# Integrated throughput of a mirror train and wavelength break-even

## Statement

Let $N$ identical mirrors reflect a beam in succession, each with the power reflectance

$$
R(\lambda)=R_0\exp\!\left[-4\ln 2\,\frac{(\lambda-\lambda_0)^2}{w^2}\right],\qquad 0<R_0\le 1 .
$$

For a flat source spectrum the integrated throughput is

$$
T_N\equiv\int_{-\infty}^{\infty}R(\lambda)^N\,d\lambda
= R_0^{\,N}\,w\,\sqrt{\frac{\pi}{4N\ln 2}} .
\tag{1}
$$

$T_N$ has the dimension of a length. Multiplied by the source power per unit wavelength $S$, it gives the delivered power $P=S\,T_N$.

Now compare two such trains with the same number of mirrors, peak wavelengths $\lambda_1,\lambda_2$, peak reflectances $R_1,R_2$ and widths $w_1,w_2$. At equal source power per unit wavelength they deliver equal power if and only if

$$
\frac{R_2}{R_1}=\left(\frac{w_1}{w_2}\right)^{1/N}.
\tag{2}
$$

If $R_2$ is larger than this value, wavelength 2 delivers more power; if it is smaller, less.

## Premises and conventions

1. **Width.** $w$ is the full width at half maximum of one mirror's reflectance in wavelength. At $\lambda=\lambda_0\pm w/2$ the exponent is $-\ln 2$, so $R=R_0/2$, as this convention requires.
2. **Alignment.** All mirrors of a train have the same $R_0$, $w$ and $\lambda_0$ at their operating angles and for the polarisation in use.
3. **Single pass.** The beam meets each mirror once, the mirrors are the sole source of loss, and the powers multiply from one mirror to the next.
4. **Flat spectrum.** The power per unit wavelength entering the train is a constant $S$. The integral in (1) extends this constant over the whole line; a finite band is treated in step 4 of the proof.

## Proof of the throughput formula

**Step 1: the train.** By premises 2 and 3, the fraction of power transmitted at wavelength $\lambda$ is the product of $N$ equal factors. With $x=\lambda-\lambda_0$,

$$
R(\lambda)^N=R_0^{\,N}e^{-ax^2},\qquad a=\frac{4N\ln 2}{w^2}.
$$

This is again a Gaussian. It falls to half its peak where $ax^2=\ln 2$, that is, at $x=\pm w/(2\sqrt N)$. The full width of the train is therefore $w/\sqrt N$.

**Step 2: the Gaussian integral.** Let $J=\int_{-\infty}^{\infty}e^{-ax^2}dx$. The integrand is positive, so $J^2$ may be written as a double integral over the plane and evaluated in polar coordinates:

$$
J^2=\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}e^{-a(x^2+y^2)}\,dx\,dy
=2\pi\int_0^{\infty}\rho\,e^{-a\rho^2}\,d\rho
=2\pi\left[-\frac{e^{-a\rho^2}}{2a}\right]_0^{\infty}
=\frac{\pi}{a}.
$$

Since $J>0$, $J=\sqrt{\pi/a}$.

**Step 3: insertion.** With the value of $a$ from step 1,

$$
T_N=R_0^{\,N}\sqrt{\frac{\pi}{a}}
=R_0^{\,N}\,w\sqrt{\frac{\pi}{4N\ln 2}},
$$

which is (1). The peak reflectance enters with the power $N$. The width enters linearly, and the narrowing of the train supplies the factor $1/\sqrt N$.

**Step 4: a finite flat band.** Let the source have the density $S$ for $|\lambda-\lambda_0|\le b$, with $b<\lambda_0$, and zero outside. The substitution $t=\sqrt a\,x$ and the definition $\operatorname{erf}(z)=(2/\sqrt\pi)\int_0^z e^{-t^2}dt$ give

$$
\int_{-b}^{b}R_0^{\,N}e^{-ax^2}\,dx
=T_N\,\operatorname{erf}\!\left(\frac{2b\sqrt{N\ln 2}}{w}\right).
\tag{3}
$$

Formula (1) thus exceeds the finite-band result by the fraction

$$
\varepsilon=1-\operatorname{erf}\!\left(\frac{2b\sqrt{N\ln 2}}{w}\right)
$$

of $T_N$. This fraction tends to zero as $b/w\to\infty$.

## Proof of the break-even condition

Let the source densities at the two wavelengths first be arbitrary, $S_1$ and $S_2$. By (1),

$$
P_i=S_i\,R_i^{\,N}\,w_i\,\sqrt{\frac{\pi}{4N\ln 2}},\qquad i=1,2 .
$$

The square root depends on $N$ alone and is common to both trains. Hence

$$
\frac{P_2}{P_1}=\frac{S_2}{S_1}\,\frac{w_2}{w_1}\left(\frac{R_2}{R_1}\right)^{N}.
\tag{4}
$$

The right side increases strictly with $R_2$, so it equals one at a single positive value of $R_2$:

$$
R_2=R_1\left(\frac{S_1w_1}{S_2w_2}\right)^{1/N}.
\tag{5}
$$

For $S_1=S_2$ this is (2). The monotonic increase also proves the statement about larger and smaller $R_2$. $\square$

**Attainability.** A passive mirror has $R_2\le 1$. At equal $S$, condition (2) can then be met if and only if

$$
w_2\ge w_1R_1^{\,N}.
\tag{6}
$$

**Equal power per relative bandwidth.** The power per unit of $\Delta\lambda/\lambda_i$ at the peak wavelength is $S_i\lambda_i$. If this quantity, instead of $S_i$, is equal for the two sources, then $S_1/S_2=\lambda_2/\lambda_1$, and (5) becomes

$$
R_2=R_1\left(\frac{w_1/\lambda_1}{w_2/\lambda_2}\right)^{1/N}.
\tag{7}
$$

The widths are then compared relative to their wavelengths. The basis on which two sources are called equal must therefore be stated with the break-even value.

**Other line shapes.** Let both reflectances have the form $R_i\,g\big((\lambda-\lambda_i)/w_i\big)$ with the same function $g\ge 0$ and a finite, positive integral of $g^N$. The substitution $u=(\lambda-\lambda_i)/w_i$ gives

$$
\int_{-\infty}^{\infty} R_i^{\,N}g^N\,d\lambda=R_i^{\,N}w_i\int_{-\infty}^{\infty} g(u)^N\,du .
$$

The last integral cancels in the ratio, so (2) holds for any such common shape. The numerical factor in (1) belongs to the Gaussian.

## Illustration: six mirrors at 13.5 nm

Take a model projection system with $N=6$ and $\lambda_1=$ 13.5 nm. The assumed mirror parameters are $R_1=$ 0.7 and $w_1=$ 0.5 nm. The assumed source density at the entrance of the train is $S=$ 10 W/nm.

The peak transmission of the train is $R_1^6=$ 0.118, and its full width is $w_1/\sqrt6=$ 0.204 nm. Formula (1) gives

- integrated throughput: $T_6=$ 0.0256 nm;
- delivered power: $P_1=S\,T_6=$ 0.256 W.

Compare this with a model train of six mirrors at an assumed wavelength $\lambda_2=$ 6.7 nm with an assumed width $w_2=$ 0.1 nm. The peak reflectance it needs depends on the basis of comparison:

| Quantity held equal for the two sources | Formula | Break-even $R_2$ |
|---|---|---|
| Power per unit wavelength | (2) | 0.915 |
| Power per unit relative bandwidth | (7) | 0.814 |

Both values are below one, so a passive mirror can meet either condition in this model. On the first basis, (6) puts the smallest width that permits break-even at 0.0588 nm. If the second train had the same peak reflectance as the first, (4) shows that it would deliver 0.200 of the first train's power at equal $S$.

Conditions (2) and (7) are plotted here as the break-even $R_2$ against the width $w_2$, for six mirrors with $R_1=$ 0.7, $w_1=$ 0.5 nm, $\lambda_1=$ 13.5 nm and $\lambda_2=$ 6.7 nm held fixed. The required reflectance rises as the second mirrors become narrower, and at every width it is higher on the basis of equal power per unit wavelength. On that basis the curve reaches the passive limit $R_2=1$ at $w_2=$ 0.0588 nm, while the curve for equal power per unit relative bandwidth is still below it.

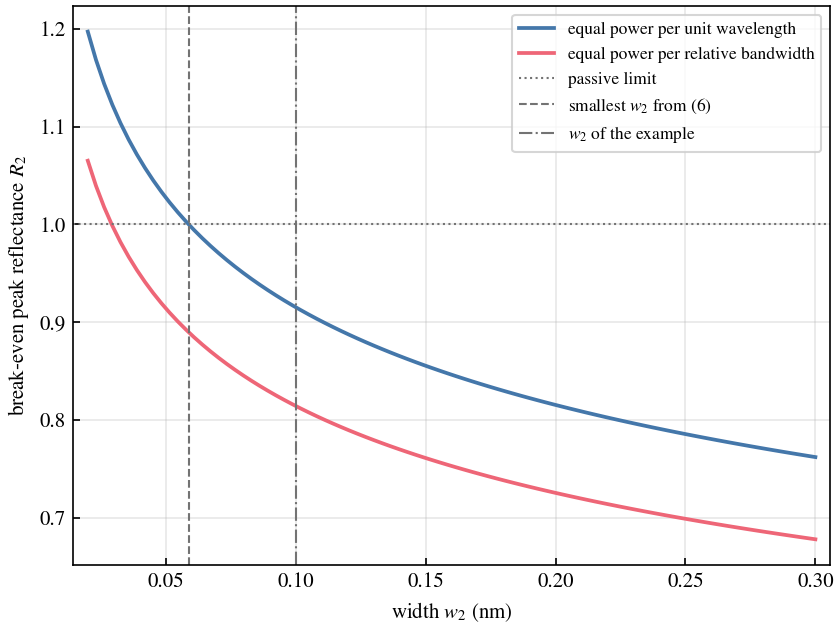

Finally, let each source be flat over an assumed half-width $b=$ 0.5 nm about its peak wavelength. By (3), the fraction missing from (1) at wavelength 1 is $\varepsilon_1=$ 8.0 × 10⁻⁹. At wavelength 2 the missing fraction $\varepsilon_2$ is smaller, because $w_2<w_1$. With $R_2$ from (2), the finite-band power ratio is $P_1/P_2=(1-\varepsilon_1)/(1-\varepsilon_2)$. It lies between $1-\varepsilon_1$ and 1, so the finite band shifts the power balance by less than the fraction $\varepsilon_1$.